Surface-diffusion growth law for grains on amorphous silicon

Result

An isolated hemispherical grain of radius r sits on an amorphous silicon surface and is fed by adatoms from that surface. Its radius obeys

  r dr/dt = (Ω D Δn / L) · K₁(r/L) / K₀(r/L).   (1)

Here Ω is the volume per atom, D the adatom diffusivity on the amorphous surface, Δn the adatom excess defined below, and L the replenishment length. K₀ and K₁ are modified Bessel functions of the second kind. For r ≪ L the law gives r³ proportional to t with a logarithmic correction. For r ≫ L it gives r² proportional to t.

Premises and conventions

P1. The amorphous surface is a fixed plane. The grain is a hemisphere standing on it, with a circular perimeter of radius r. Atoms that reach the perimeter spread over the grain so that it stays a hemisphere.

P2. Adatoms have density n (number per area). The amorphous surface releases them at the rate n₀/τ per area and takes them back at the rate n/τ. The net supply is therefore (n₀ − n)/τ, which vanishes at n = n₀. Nothing arrives from the vacuum and nothing evaporates.

P3. At the perimeter, n has the constant value n_c that is in equilibrium with the crystal. Attachment is thus fast compared with diffusion, and the change of n_c with grain curvature is left out. The excess is Δn = n₀ − n_c > 0.

P4. The grain is isolated: n → n₀ far from it.

P5. The adatom density is quasi-steady: at each moment it has the steady profile belonging to the current r. Adatoms swept up by the moving perimeter are left out of the flux.

P6. Amorphous and crystalline silicon have the same atomic volume Ω. The grain grows by surface supply alone, without crystallisation of the film beneath it.

The distance from the grain axis, measured along the plane, is ρ. The replenishment length is L = √(Dτ).

Step 1: the adatom profile

Diffusion and net supply balance in the steady state:

  D (n″ + n′/ρ) + (n₀ − n)/τ = 0,  ρ > r,

where a prime means d/dρ. Put u = n₀ − n, the local depletion. Dividing by D and using L² = Dτ gives

  u″ + u′/ρ − u/L² = 0.

This is the modified Bessel equation of order zero in ρ/L. Its general solution is a combination of K₀(ρ/L) and I₀(ρ/L). I₀ grows without bound, so P4 removes it. P3 requires u(r) = Δn, hence

  u(ρ) = Δn K₀(ρ/L) / K₀(r/L).   (2)

Step 2: the flux into the grain

Adatoms move down the density gradient, towards the grain. The inward flux per length of perimeter is J = D n′(r) = −D u′(r). With K₀′(x) = −K₁(x),

  J = (D Δn / L) · K₁(r/L) / K₀(r/L).   (3)

A balance over the whole plane confirms this. In the steady state, the atoms entering the grain per time equal the net supply outside it:

  ∫ from r to ∞ of 2πρ u/τ dρ = [2π L² Δn / (τ K₀(r/L))] · ∫ from r/L to ∞ of s K₀(s) ds.

Since d[s K₁(s)]/ds = −s K₀(s), the last integral is (r/L) K₁(r/L). With L²/τ = D the right-hand side becomes 2πr J, as it must.

Step 3: from flux to radius

The hemisphere has volume V = 2πr³/3, so dV/dt = 2πr² dr/dt. Each arriving atom adds Ω, and 2πr J atoms arrive per time:

  2πr² dr/dt = Ω · 2πr J.

Dividing by 2πr and inserting (3) gives equation (1).

Step 4: integrating the law

Write x = r/L and A = Ω D Δn, which is a volume per time. Equation (1) becomes

  dt = (L³/A) · x K₀(x)/K₁(x) dx.

Define the reduced time

  θ(x) = ∫ from 0 to x of s K₀(s)/K₁(s) ds.   (4)

Growth from r₀ to r then takes

  t = (L³/A) [θ(r/L) − θ(r₀/L)].   (5)

Step 5: small grains, r ≪ L

For small x, K₁(x) → 1/x and K₀(x) → λ(x), with

  λ(x) = ln(2/x) − γ,

where γ is Euler's constant. Equation (1) then reads

  r² dr/dt = A / λ(r/L).

To integrate it, use ∫ from 0 to x of s² ln(b/s) ds = (x³/3)[ln(b/x) + 1/3] with b = 2e^(−γ). This gives θ ≈ (x³/3)[λ(x) + 1/3]. For a grain that starts at r = 0,

  (r³/3) [ln(2L/r) − γ + 1/3] = A t.   (6)

This is r³ proportional to t, apart from the slowly varying bracket. The bracket arises because the depletion around a small sink in a plane spreads logarithmically out to the distance L.

Step 6: large grains, r ≫ L

For large x the leading terms are

  K₀(x) ≈ √(π/2x) e^(−x) [1 − 1/(8x)],
  K₁(x) ≈ √(π/2x) e^(−x) [1 + 3/(8x)].

Their ratio is K₀/K₁ = 1 − 1/(2x) + O(1/x²). Inserted in (4), it gives

  θ = x²/2 − x/2 + O(ln x).

To leading order, therefore,

  r²/2 = A t / L.   (7)

The perimeter now draws on a strip of width about L. The flux per length tends to the constant DΔn/L, while the surface to be covered grows faster than the perimeter.

Step 7: the crossover

For growth from r = 0, define the local exponent m = d ln t / d ln r, so that t varies locally as r^m. From (4),

  m = x² K₀(x) / [K₁(x) θ(x)].

Step 5 gives 3 − m ≈ 1/(λ + 1/3) for small x, which vanishes logarithmically as x → 0. Step 6 gives m − 2 ≈ 1/x for large x. Values from the full expression are:

  r/L = 0.1:  θ = 9.27 × 10⁻⁴,  m = 2.66
  r/L = 1:     θ = 0.299,  m = 2.34
  r/L = 10:    θ = 46.0,  m = 2.07

The exponent falls from one row to the next and lies between its small-grain and large-grain limits in every row.

r/L runs along a logarithmic axis in the plot of the local exponent m, for growth from r = 0. The curve falls smoothly and settles close to 2 for large grains. At the small-grain end it is still visibly below 3, because that limit is approached only logarithmically.

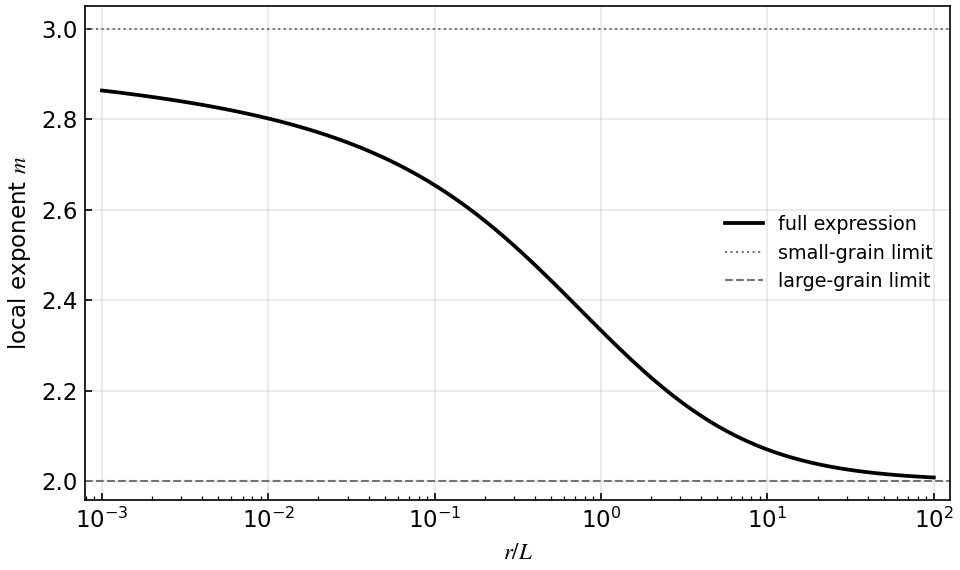

Step 8: what the premises demand

Quasi-steadiness (P5). At fixed r, a deviation from the steady profile obeys the diffusion equation with loss rate 1/τ and is zero at the perimeter. Diffusion can only add to its decay, so it dies out at least as fast as e^(−t/τ). The grain changes its radius on the time r/(dr/dt). P5 therefore requires

  q = τ (dr/dt) / r ≪ 1.

The moving perimeter sweeps up n_c dr/dt adatoms per length and time. Step 3 gives J = (r/Ω) dr/dt, so the swept share relative to J is Ω n_c / r. This must also be small.

Fixed plane (P1). The atoms in the grain are missing from the amorphous surface, which sinks locally at the rate Ωu/τ. Consider the point that the perimeter has just reached, at radius r. Integrating the sinking rate there over the growth from r₀, with dt from Step 4, gives the depth

  h = L K₀(r/L) · ∫ from r₀/L to r/L of s/K₁(s) ds.   (8)

For r₀ = 0 and r ≪ L, h/r ≈ (r/L)² λ(r/L)/3, which is small. For r ≫ L, the factor K₀(r/L)/K₁(s) decays as e^(−(r/L − s)) below the upper limit. The integral times K₀ then tends to r/L, and h → r.

The two regimes thus differ in standing. The r³ regime is consistent with a fixed plane by itself. The r² regime follows from (1) only if some further process, outside this model, keeps the amorphous surface level.

Numerical illustration: a seeded grain at 580 °C in vacuum

Take a model amorphous silicon film carrying one isolated seed of radius 10 nm. How long does it take to reach 50 nm?

All material parameters are assumed:

  replenishment length L = 200 nm
  atomic volume Ω = 0.02 nm³
  adatom density n₀ = 0.05 nm⁻²
  diffusivity D = D₀ exp(−E/k_BT), with D₀ = 0.001 cm²/s and E = 1.0 eV
  chemical potential drop per atom from amorphous to crystalline, Δμ = 0.1 eV

Dilute adatoms have a chemical potential that varies as k_BT ln n. Equilibrium with each phase therefore gives n_c = n₀ exp(−Δμ/k_BT), and

  Δn = n₀ [1 − exp(−Δμ/k_BT)].

At T = 853 K:

  D = 1.24 × 10⁻⁹ cm²/s
  Δn = 0.0372 nm⁻²
  A = ΩDΔn = 92.0 nm³/s
  τ = L²/D = 0.323 s

The grain grows from r/L = 0.0500 to r/L = 0.250. Equation (5) gives

  t = 865 s.

By equation (1), the growth rate dr/dt falls from 0.294 nm/s at the start to 0.0224 nm/s at the end.

Two comparisons over the same interval show which regime applies:

  small-grain form, θ ≈ (x³/3)(λ + 1/3):  819 s
  large-grain form, equation (7):  2610 s

The small-grain form lies within a tenth of the full result. The large-grain form gives more than twice the full time, because it sets K₁/K₀ to 1 where this ratio is larger.

The premises can be checked with the same numbers:

  q = 0.00951 at the start and 1.45 × 10⁻⁴ at the end
  swept share Ωn_c/r = 2.57 × 10⁻⁵ at the start
  surface depth at the final perimeter, from (8): h = 1.66 nm, or 3.33 % of the final radius

All of these ratios are below one twentieth. The time is a result of the model with its assumed parameters. At fixed L it scales as 1/(ΩDΔn).